Hyperspherical harmonics of H₃ with the geometric phase

Problem

Three hydrogen atoms, each of mass M = 1.008 amu, move with total angular momentum J = 0. Their triangle is described by the hyperradius ρ and the symmetric hyperspherical angles θ (0 ≤ θ ≤ π/2) and φ (0 ≤ φ < 2π), defined through the three sides:

r_k² = (ρ²/√3)[1 + sin θ cos(φ + 2πk/3)],  k = 1, 2, 3.  (1)

The triangle is equilateral at θ = 0 and collinear at θ = π/2, and an increase of φ by 2π restores every side. With the reduced mass μ = M/√3, the nuclear kinetic energy is

T = −(ħ²/2μ) ρ⁻⁵ ∂_ρ ρ⁵ ∂_ρ + ħ²Λ²/(2μρ²),  (2)

Λ² = −4[(1/sin 2θ) ∂_θ sin 2θ ∂_θ + (1/sin²θ) ∂_φ²].  (3)

Angular functions are required to be bounded and are normalised with the weight sin 2θ dθ dφ.

For the electrons assume a two-state model. In a fixed orthonormal basis its Hamiltonian is

W = V₀(ρ) + κ(ρ) sin θ (σ_z cos φ + σ_x sin φ),  (4)

where σ_z and σ_x are Pauli matrices and κ > 0. The minimum of V₀ lies at the hyperradius ρ₀ of an equilateral triangle of assumed side d = 1.0 Å. The nuclei move on the lower sheet, and coupling to the upper sheet is dropped. No selection by nuclear exchange symmetry is made. The "barrier" is the term proportional to ρ⁻² that T contributes to the hyperradial equation; the electronic energy is not part of it. Use ħ = 1.055 × 10⁻³⁴ J s.

(a) Find the real lower electronic state and the values of m allowed in a nuclear factor exp(imφ). Show that projection on this state adds a diagonal correction 1/sin²θ to Λ².

(b) Leave out the diagonal correction in parts (b) to (d). Find the eigenvalues and eigenfunctions of Λ².

(c) Derive the hyperradial barrier. Evaluate the three lowest barriers at ρ₀ with and without the geometric phase.

(d) For the lowest harmonic of each kind, find the probability that θ < θ₀ = 0.2 rad.

(e) Restore the diagonal correction and find the lowest barrier at ρ₀ with the geometric phase.

Solution

(a) The boundary condition

The matrix σ_z cos φ + σ_x sin φ has eigenvalues ±1, so the sheets are V₀ ± κ sin θ. They meet conically at θ = 0. This line of equilateral triangles is the seam, and ρ₀ is the position of its energy minimum. The normalised real eigenvector of the lower sheet is

u(φ) = (−sin(φ/2), cos(φ/2)).

A circuit round the seam gives u(φ + 2π) = −u(φ), which is a geometric phase of π. The basis is fixed, so the product of u with the nuclear angular function Y(θ, φ) must be single-valued. Hence

Y(θ, φ + 2π) = −Y(θ, φ).

For Y proportional to exp(imφ) this requires exp(2πim) = −1, that is,

m = ±1/2, ±3/2, ±5/2, …

Ignoring the phase means taking Y to be periodic, with m = 0, ±1, ±2, …

The vector u is independent of ρ and θ, and it satisfies u·∂_φu = 0 and ∂_φ²u = −u/4. Therefore u·∂_φ²(Yu) = ∂_φ²Y − Y/4, and (3) gives

u·Λ²(Yu) = (Λ² + 1/sin²θ) Y.  (5)

The second term is the diagonal correction.

(b) The harmonics

Put Y = f exp(imφ), a = |m| and x = sin²θ, with 0 ≤ x ≤ 1. Then ∂_θ = sin 2θ ∂_x and sin²2θ = 4x(1 − x), and the weight becomes dx dφ. With primes for derivatives in x, the equation Λ²Y = KY reads

−16[x(1 − x)f′]′ + (4a²/x) f = Kf.  (6)

Near x = 0 the two solutions behave as x^(a/2) and x^(−a/2), or as 1 and ln x when a = 0. Boundedness selects the first, so write f = x^(a/2) g(x). The terms in 1/x cancel, leaving

x(1 − x)g″ + [a + 1 − (a + 2)x]g′ + qg = 0,

q = [K − 4a(a + 2)]/16.

Insert g = Σ c_j x^j with c₀ = 1. Comparison of the coefficients of x^j gives

c_(j+1) = c_j [j(j + a + 1) − q]/[(j + 1)(j + a + 1)].  (7)

For j ≥ 1 this can be written

(j + 1)c_(j+1) = j c_j {1 − q/[j(j + a + 1)]}.

The factor in braces differs from 1 by a term of order 1/j², so the product of these factors converges. Unless the series terminates, j c_j tends to a nonzero constant, and g diverges logarithmically at the collinear boundary x = 1. A bounded solution therefore needs

q = n(n + a + 1),  n = 0, 1, 2, …

The eigenvalue is then

K = 4a(a + 2) + 16n(n + a + 1) = (2a + 4n)(2a + 4n + 4).  (8)

With a = |m| the result is

K = λ(λ + 4),  λ = 2|m| + 4n.  (9)

The terminating series (7) is a hypergeometric polynomial of degree n. Apart from normalisation,

Y = (sin θ)^|m| ₂F₁(−n, n + |m| + 1; |m| + 1; sin²θ) exp(imφ).

For integer m, λ takes the even values 0, 2, 4, … For half-integer m, 2|m| is odd, and λ takes the odd values 1, 3, 5, … The geometric phase thus removes the constant harmonic λ = 0. The lowest harmonics become the pair (sin θ)^(1/2) exp(±iφ/2), with λ = 1 and K = 5.

(c) The barriers

Write the nuclear function as ρ^(−5/2) χ(ρ) Y. Differentiation gives

ρ⁻⁵ ∂_ρ ρ⁵ ∂_ρ [ρ^(−5/2) χ] = ρ^(−5/2) [d²χ/dρ² − 15χ/(4ρ²)].

By (2) and (9), T acts on χ as −(ħ²/2μ) d²/dρ² + B_λ(ρ), with

B_λ(ρ) = [λ(λ + 4) + 15/4] ħ²/(2μρ²) = (λ + 3/2)(λ + 5/2) ħ²/(2μρ²).  (10)

At θ = 0, equation (1) gives d² = ρ₀²/√3. Hence

ρ₀ = 3^(1/4) d = 1.316 Å,  μ = 0.5820 amu,

μρ₀² = Md² = (1.674 × 10⁻²⁷ kg)(1.00 × 10⁻¹⁰ m)² = 1.674 × 10⁻⁴⁷ kg m².

The energy unit at the seam minimum is

ε = ħ²/(2μρ₀²) = (1.055 × 10⁻³⁴ J s)²/(2 × 1.674 × 10⁻⁴⁷ kg m²) = 3.322 × 10⁻²² J = 2.073 meV.

Without the geometric phase:

λ = 0: (m, n) = (0, 0); one harmonic; B = 3.75 ε = 7.78 meV.
λ = 2: (m, n) = (±1, 0); two harmonics; B = 15.75 ε = 32.66 meV.
λ = 4: (m, n) = (±2, 0), (0, 1); three harmonics; B = 35.75 ε = 74.13 meV.

With the geometric phase:

λ = 1: (m, n) = (±1/2, 0); two harmonics; B = 8.75 ε = 18.14 meV.
λ = 3: (m, n) = (±3/2, 0); two harmonics; B = 24.75 ε = 51.32 meV.
λ = 5: (m, n) = (±5/2, 0), (±1/2, 1); four harmonics; B = 48.75 ε = 101.08 meV.

The phase raises the lowest barrier from (15/4) ħ²/(2μρ²) to (35/4) ħ²/(2μρ²), a factor of 7/3 at every ρ. At the seam minimum of the model the increase is

ΔB = 5ε = 10.4 meV.

The coupling κ does not enter, because u does not depend on it.

(d) Probability near the seam

For n = 0, |Y|² is proportional to x^a, so the normalised density in x is (a + 1)x^a. Integration from 0 to sin²θ₀ gives

P = (sin θ₀)^(2a+2).

Without the phase, a = 0 and P = sin²θ₀ = 0.0395. With the phase, a = 1/2 and P = sin³θ₀ = 0.00784. The lowest half-integer harmonics vanish on the seam, and the probability of θ < θ₀ is reduced by the factor sin θ₀ = 0.199.

(e) The diagonal correction

By (5), the term 4m²/x in (6) becomes (4m² + 1)/x. The derivation of (8) holds for any real a ≥ 0, so it applies with a = √(m² + 1/4). Equation (10) then holds with λ replaced by

λ_eff = √(4m² + 1) + 4n.

For m = ±1/2 and n = 0 this gives λ_eff = √2, and the lowest barrier is

B = (√2 + 3/2)(√2 + 5/2) ε = (23/4 + 4√2) ε = 23.65 meV.

As a check, take the uncorrected λ = 1 harmonic as a trial function. Its mean value of 1/sin²θ is (3/2) ∫₀¹ x^(−1/2) dx = 3. The variational principle therefore requires

B ≤ (35/4 + 3) ε = 24.36 meV,

which the result satisfies.

For the model with the assumed side d, the lowest J = 0 barrier at the seam minimum is thus 7.78 meV with periodic harmonics, 18.14 meV with the geometric phase, and 23.65 meV with both the phase and the diagonal correction.

The plot below shows these three barriers against the hyperradius ρ for μ = 0.5820 amu, with the seam minimum ρ₀ = 1.316 Å marked. All three fall as ρ⁻², so their ratios are the same at every ρ: the geometric phase alone multiplies the periodic barrier by 7/3, and the phase with the diagonal correction multiplies it by 3.04.

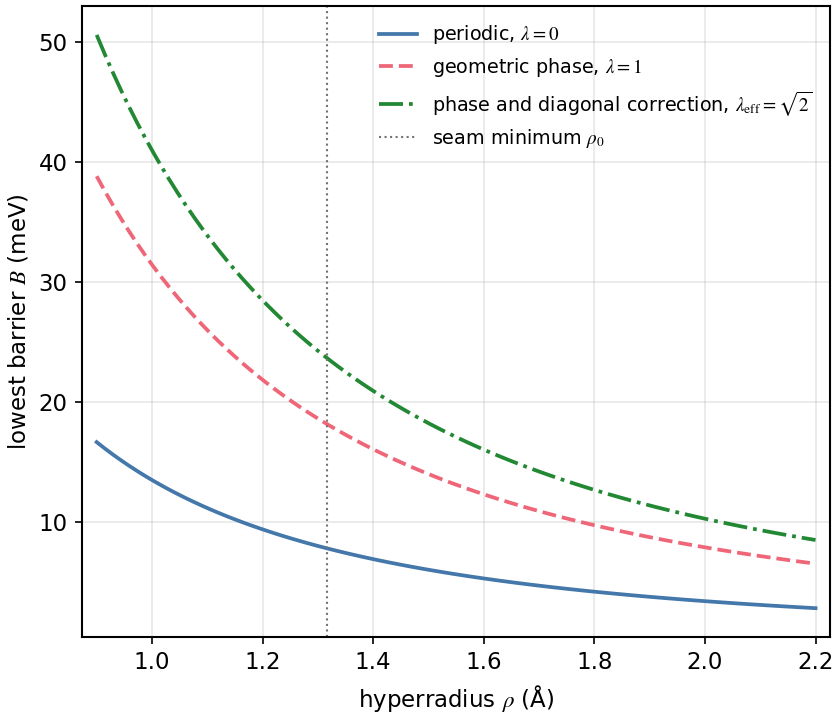

